# Bifunctional metal–acid catalysis: rate law, metal–acid balance and grain size

**Conventions and premises.** An n-alkane (partial pressure $p$) is dehydrogenated on metal sites to an n-alkene and $\mathrm{H_2}$ (partial pressure $p_\mathrm{H}$). The alkene is isomerised on acid sites, and the iso-alkene is hydrogenated on metal sites.

- The bed is isothermal and at steady state, and $p$ and $p_\mathrm{H}$ are the same everywhere in it.
- Site coverages are low, so rates follow mass action in the gas pressures.
- Isomerisation is first order in n-alkene and irreversible. The n-alkene carried off by the gas stream is left out of the balance.
- $n_M$ and $n_A$ are the amounts of metal and acid sites in the bed (mol). $k_M$ and $k_A$ are rate constants per site (Pa⁻¹ s⁻¹). The rate $r$ is the amount of n-alkene isomerised per unit time in the whole bed (mol s⁻¹).
- Gases are ideal, and $K$ is the dehydrogenation equilibrium constant in pressure units: $K=p_{\text{alkene}}\,p_\mathrm{H}/p$ at equilibrium.

---

## Problem 1. The metal function

The forward rate per metal site is $k_M p$, and the reverse rate is $k_M'\,p_e\,p_\mathrm{H}$, where $p_e$ is the n-alkene pressure. Find the net rate on $n_M$ sites in terms of $k_M$ and $K$, and the alkene pressure at which it vanishes.

### Solution

The net rate must vanish at equilibrium, where $p_e p_\mathrm{H}=Kp$. Hence $k_Mp=k_M'Kp$, which gives $k_M'=k_M/K$. The net rate of alkene formation is

$$r_M=n_Mk_M\left(p-\frac{p_e\,p_\mathrm{H}}{K}\right).$$

It vanishes at

$$p_{eq}=\frac{Kp}{p_\mathrm{H}}.$$

In terms of this pressure, $r_M=n_Mk_Mp\,(1-p_e/p_{eq})$. The metal delivers alkene only while $p_e<p_{eq}$.

---

## Problem 2. Two functions in series

Metal and acid sites are first taken to be so close together that all of them see the same alkene pressure $p_e$. Derive the steady-state rate.

### Solution

The acid sites consume alkene at the rate $r=n_Ak_Ap_e$. At steady state the metal supplies the same amount:

$$n_Mk_M\left(p-\frac{p_ep_\mathrm{H}}{K}\right)=n_Ak_Ap_e=r .$$

Insert $p_e=r/(n_Ak_A)$ on the left and divide by $n_Mk_M$:

$$p-\frac{r\,p_\mathrm{H}}{n_Ak_AK}=\frac{r}{n_Mk_M}.$$

Division by $rp$ gives the bifunctional rate law

$$\boxed{\frac1r=\frac{1}{n_Mk_Mp}+\frac{p_\mathrm{H}}{n_Ak_AKp}}$$

The two terms add like resistances in series. The first belongs to the supply of alkene by the metal. The second belongs to its consumption by the acid at the equilibrium pressure $p_{eq}$.

---

## Problem 3. The metal–acid balance

(a) Write the rate as a fraction of its limit for $n_M/n_A\to\infty$ at fixed $n_A$.

(b) Which ratio $n_M/n_A$ gives the fraction $f$ of this limit?

(c) Find the reaction order in hydrogen.

### Solution

**(a)** For $n_M\to\infty$ the first resistance vanishes, and the rate reaches the plateau

$$r_\infty=\frac{n_Ak_AKp}{p_\mathrm{H}}=n_Ak_Ap_{eq}.$$

Define the balance number as the ratio of the acid resistance to the metal resistance:

$$\beta=\frac{n_Mk_M\,p_\mathrm{H}}{n_Ak_A\,K}.$$

Since $n_Mk_Mp=\beta r_\infty$, the rate law becomes $1/r=(1+1/\beta)/r_\infty$, so

$$\frac{r}{r_\infty}=\frac{\beta}{1+\beta}.$$

Because $r=n_Ak_Ap_e$, the same fraction equals $p_e/p_{eq}$. On the plateau the alkene is therefore in equilibrium with the alkane. For $\beta\to0$ the rate tends to $n_Mk_Mp$, which does not contain the acid.

**(b)** Setting $\beta/(1+\beta)=f$ gives $\beta=f/(1-f)$, hence

$$\frac{n_M}{n_A}=\frac{f}{1-f}\,\frac{k_AK}{k_Mp_\mathrm{H}}.$$

**(c)** In $1/r$ the acid term alone contains $p_\mathrm{H}$, to the first power, and its share of the sum is $\beta/(1+\beta)$. Therefore

$$\frac{\partial\ln r}{\partial\ln p_\mathrm{H}}=-\frac{\beta}{1+\beta}.$$

The order runs from 0 in the metal-limited case to $-1$ on the plateau. The order in alkane is 1 for every $\beta$.

---

## Problem 4. Diffusion in an acid grain

The acid sites now sit in porous spheres of radius $a$, with $\rho_A$ moles of sites per grain volume. The alkene concentration in the pore gas is $c$, so that $p_e=cRT$, and its flux per total cross-section is $-D\,dc/dx$, where $x$ is the distance from the centre. At the surface $c=c_s$. Find the effectiveness factor $\eta$, the ratio of the actual rate to the rate with $c=c_s$ throughout.

### Solution

The consumption per grain volume is $\rho_Ak_ART\,c=\kappa_Ac$, with $\kappa_A=\rho_Ak_ART$ in s⁻¹. The steady balance is

$$\frac{D}{x^2}\frac{d}{dx}\left(x^2\frac{dc}{dx}\right)=\kappa_Ac .$$

With $c=w/x$ this becomes $D\,w''=\kappa_Aw$. The solution that is finite at the centre and equals $c_s$ at $x=a$ is

$$c(x)=c_s\,\frac{a\,\sinh(\phi x/a)}{x\,\sinh\phi},\qquad \phi=a\sqrt{\kappa_A/D}.$$

The inflow through the surface is

$$4\pi a^2D\,c'(a)=4\pi aD\,c_s(\phi\coth\phi-1).$$

Dividing by $\tfrac43\pi a^3\kappa_Ac_s$ and using $\kappa_A=D\phi^2/a^2$ gives

$$\eta(\phi)=\frac{3(\phi\coth\phi-1)}{\phi^2}.$$

---

## Problem 5. The rate law of a physical mixture

The metal sits in separate porous spheres, also of radius $a$ and diffusivity $D$, with $\rho_M$ moles of sites per grain volume. The total grain volumes are $V_M$ and $V_A$, so $n_M=\rho_MV_M$ and $n_A=\rho_AV_A$. The gas between the grains is well mixed, so every grain has the same surface concentration $c_s$. Derive the rate law.

### Solution

Let $c_{eq}=p_{eq}/(RT)$. By Problem 1 the alkene production per volume of a metal grain is

$$\rho_Mk_M\left(p-\frac{cRT\,p_\mathrm{H}}{K}\right)=\kappa_M(c_{eq}-c),\qquad \kappa_M=\frac{\rho_Mk_MRT\,p_\mathrm{H}}{K}.$$

The deficit $u=c_{eq}-c$ then obeys

$$\frac{D}{x^2}\frac{d}{dx}\left(x^2\frac{du}{dx}\right)=\kappa_Mu ,$$

which is the equation of Problem 4. The same function $\eta$ therefore applies, with $\phi_M=a\sqrt{\kappa_M/D}$ for the metal grains and $\phi_A=a\sqrt{\kappa_A/D}$ for the acid grains. Write $\eta_M=\eta(\phi_M)$ and $\eta_A=\eta(\phi_A)$. Supply and consumption are equal:

$$r=\eta_MV_M\kappa_M(c_{eq}-c_s)=\eta_AV_A\kappa_Ac_s .$$

Solving each equality for its concentration difference and adding the two gives

$$\frac{c_{eq}}{r}=\frac1{\eta_MV_M\kappa_M}+\frac1{\eta_AV_A\kappa_A}.$$

Now $V_M\kappa_Mc_{eq}=n_Mk_Mp$ and $V_A\kappa_Ac_{eq}=n_Ak_AKp/p_\mathrm{H}=r_\infty$. Hence

$$\boxed{\frac1r=\frac{1}{\eta_M\,n_Mk_Mp}+\frac{p_\mathrm{H}}{\eta_A\,n_Ak_AKp}}$$

If metal grains of fixed $a$ and $\rho_M$ are added, $\eta_M$ stays constant while $n_M$ grows. The rate then reaches the plateau $\eta_Ar_\infty$.

---

## Problem 6. The Weisz intimacy condition

Let $r_0$ be the rate of Problem 2, which has $\eta_M=\eta_A=1$. With the actual rates per grain volume, $r/V_A$ and $r/V_M$, define the Weisz numbers

$$W_A=\frac{(r/V_A)\,a^2}{D\,c_{eq}},\qquad W_M=\frac{(r/V_M)\,a^2}{D\,c_{eq}}.$$

Show that the relative loss of rate $\Delta=1-r/r_0$ obeys $\Delta\le(W_A+W_M)/15$.

### Solution

**Step 1: the loss in terms of the Weisz numbers.** Multiply the rate law of Problem 5 by $r$, and do the same with the law for $r_0$:

$$1=\frac{r}{\eta_Mn_Mk_Mp}+\frac{r}{\eta_Ar_\infty},\qquad \frac{r}{r_0}=\frac{r}{n_Mk_Mp}+\frac{r}{r_\infty}.$$

From the definitions, $r/r_\infty=r/(V_A\kappa_Ac_{eq})=W_A/\phi_A^2$, and likewise $r/(n_Mk_Mp)=W_M/\phi_M^2$. Subtraction gives

$$\Delta=\frac{W_M}{\phi_M^2}\left(\frac1{\eta_M}-1\right)+\frac{W_A}{\phi_A^2}\left(\frac1{\eta_A}-1\right).$$

**Step 2: a bound on $\eta$.** The partial-fraction series of the hyperbolic cotangent is

$$\phi\coth\phi=1+2\phi^2\sum_{n=1}^{\infty}\frac1{n^2\pi^2+\phi^2}.$$

With $y_n=1/(n^2\pi^2)$ and $w_n=6y_n$ it turns the result of Problem 4 into

$$\eta=\sum_{n=1}^{\infty}\frac{w_n}{1+\phi^2y_n}.$$

The weights are positive, and $\sum w_n=1$ because $\sum n^{-2}=\pi^2/6$. This shows $\eta\le1$, and so $r\le r_0$. The function $1/(1+\phi^2y)$ is convex in $y\ge0$, so Jensen's inequality gives

$$\eta\ge\frac{1}{1+\phi^2\sum w_ny_n},\qquad \sum_{n=1}^{\infty} w_ny_n=\frac{6}{\pi^4}\cdot\frac{\pi^4}{90}=\frac1{15}.$$

Therefore $1/\eta-1\le\phi^2/15$.

**Step 3: the condition.** Inserting this in Step 1 yields

$$\boxed{\Delta\le\frac{W_A+W_M}{15}}$$

The intimate rate law of Problem 2 thus holds for a mixture of separate grains if

$$\frac{r_v\,a^2}{D\,c_{eq}}\ll1$$

for both kinds of grain, with $r_v$ the rate per volume of that kind. The reference concentration is $c_{eq}$ at every metal–acid ratio, although $c_s$ lies below it. If the plateau is approached by adding metal grains, $r/V_M$ tends to zero, and the condition on the acid grains remains.

---

## Problem 7. Pt/SiO₂ mixed with silica–alumina

A model mixture consists of 1 cm³ of Pt/SiO₂ grains and 1 cm³ of silica–alumina grains, all of radius $a$, at 600 K with $p$ = 10 kPa and $p_\mathrm{H}$ = 100 kPa. The premises of Problem 5 apply. The following parameters are assumed, so the results are those of the model:

| Parameter | Assumed value |
|---|---|
| $K$ | 40 Pa |
| $k_M$ | 10⁻⁵ Pa⁻¹ s⁻¹ |
| $k_A$ | 4 × 10⁻⁴ Pa⁻¹ s⁻¹ |
| $\rho_M$ | 10 mol m⁻³ |
| $\rho_A$ | 100 mol m⁻³ |
| $D$ (both grain types) | 0.005 cm² s⁻¹ |

(a) Find the balance number and the rate $r_0$ for perfect intimacy.

(b) Find the rate for grain radii of 5, 50 and 500 µm, and compare the loss with the Weisz bound.

(c) Which radius guarantees a loss of at most $\delta$ = 0.05?

(d) Which ratio $n_M/n_A$ brings the rate to the fraction $f$ = 0.9 of the plateau, for perfect intimacy and for the coarsest grains?

### Solution

**(a)** The equilibrium alkene pressure is $p_{eq}=Kp/p_\mathrm{H}$ = 4 Pa, or $c_{eq}$ = 8.02 × 10⁻⁴ mol m⁻³. The site ratio is $n_M/n_A$ = 0.100. Problem 3 gives

- $\beta$ = 6.25,
- $r_\infty$ = 1.60 × 10⁻⁷ mol s⁻¹,
- $r_0=r_\infty\,\beta/(1+\beta)$ = 1.38 × 10⁻⁷ mol s⁻¹.

With perfect intimacy the mixture works at the fraction 0.862 of its plateau, and its order in hydrogen is −0.862.

**(b)** The first-order constants are $\kappa_A$ = 200 s⁻¹ and $\kappa_M$ = 1250 s⁻¹. They fix $\phi_A$ and $\phi_M$ for each radius, and the rate law of Problem 5 gives $r$. The two grain volumes are equal, so $W_A=W_M=W$, and the bound on the loss is $2W/15$.

| $a$ (µm) | $\eta_A$ | $\eta_M$ | $r/r_0$ | $\Delta$ | $W$ | $2W/15$ |
|---|---|---|---|---|---|---|
| 5 | 0.999 | 0.996 | 0.999 | 0.00114 | 0.00859 | 0.00115 |
| 50 | 0.939 | 0.737 | 0.905 | 0.0951 | 0.778 | 0.104 |
| 500 | 0.270 | 0.115 | 0.228 | 0.772 | 19.6 | 2.61 |

The loss stays below the bound in every row. For the coarsest grains the bound exceeds 1 and no longer restricts the loss, so the full rate law of Problem 5 is needed there.

How closely does the Weisz bound follow the actual loss as the grains grow? The plot shows both against the common grain radius $a$, for 1 cm³ of Pt/SiO₂ and 1 cm³ of silica–alumina at 600 K, $p$ = 10 kPa and $p_\mathrm{H}$ = 100 kPa, with the tabulated parameters held fixed. The two curves nearly coincide for fine grains and separate for coarse ones, where the bound passes the line of complete loss while the loss itself levels off below it.

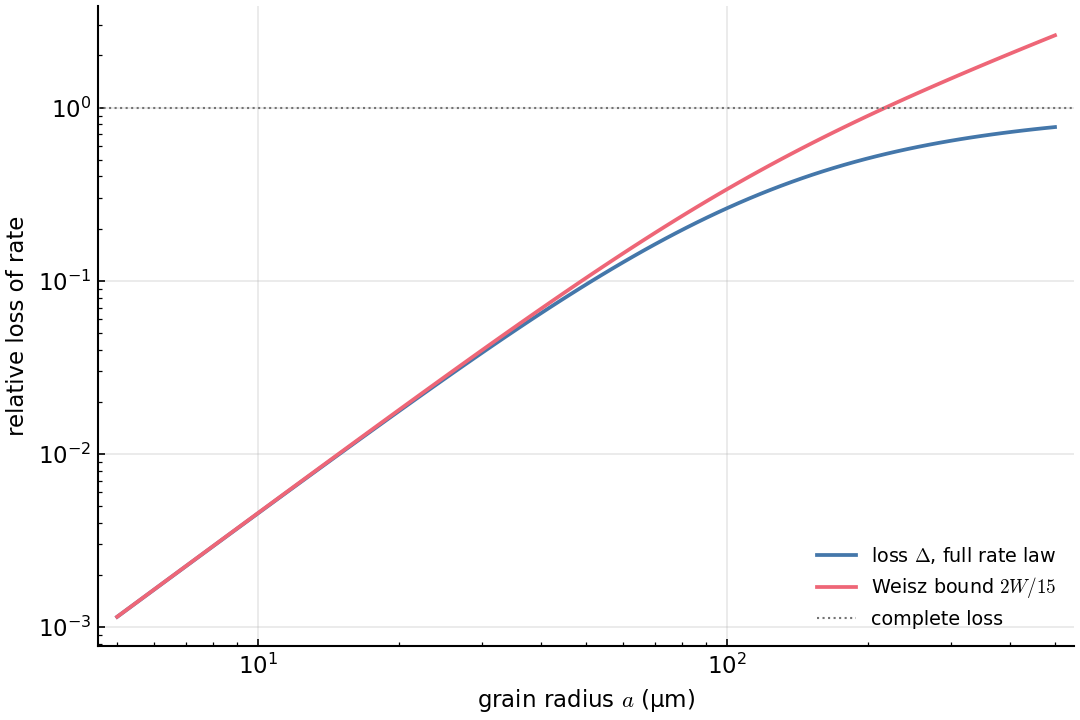

**(c)** Since $r\le r_0$, the Weisz numbers are at most those formed with $r_0$. The loss is therefore at most $\delta$ if

$$\frac{r_0a^2}{15\,D\,c_{eq}}\left(\frac1{V_A}+\frac1{V_M}\right)\le\delta,$$

which means

$$a\le\sqrt{\frac{15\,\delta\,D\,c_{eq}}{r_0\,(1/V_A+1/V_M)}} .$$

This radius is 33.0 µm. The full rate law gives a loss of 0.0458 there, and it reaches the loss $\delta$ at the larger radius 34.7 µm.

**(d)** For perfect intimacy Problem 3(b) gives $n_M/n_A$ = 0.144. For grains of finite size the rate law of Problem 5 replaces $k_M$ by $\eta_Mk_M$ and $k_A$ by $\eta_Ak_A$, so

$$\frac{n_M}{n_A}=\frac{f}{1-f}\,\frac{\eta_A}{\eta_M}\,\frac{k_AK}{k_Mp_\mathrm{H}} .$$

Here $f$ refers to the plateau $\eta_Ar_\infty$, and the ratio is raised by adding Pt/SiO₂ grains of the same loading. At $a$ = 500 µm the required ratio is 0.337. Coarse grains thus lower the plateau by the factor $\eta_A$ = 0.270 and, in this mixture, also raise the proportion of metal needed to approach it.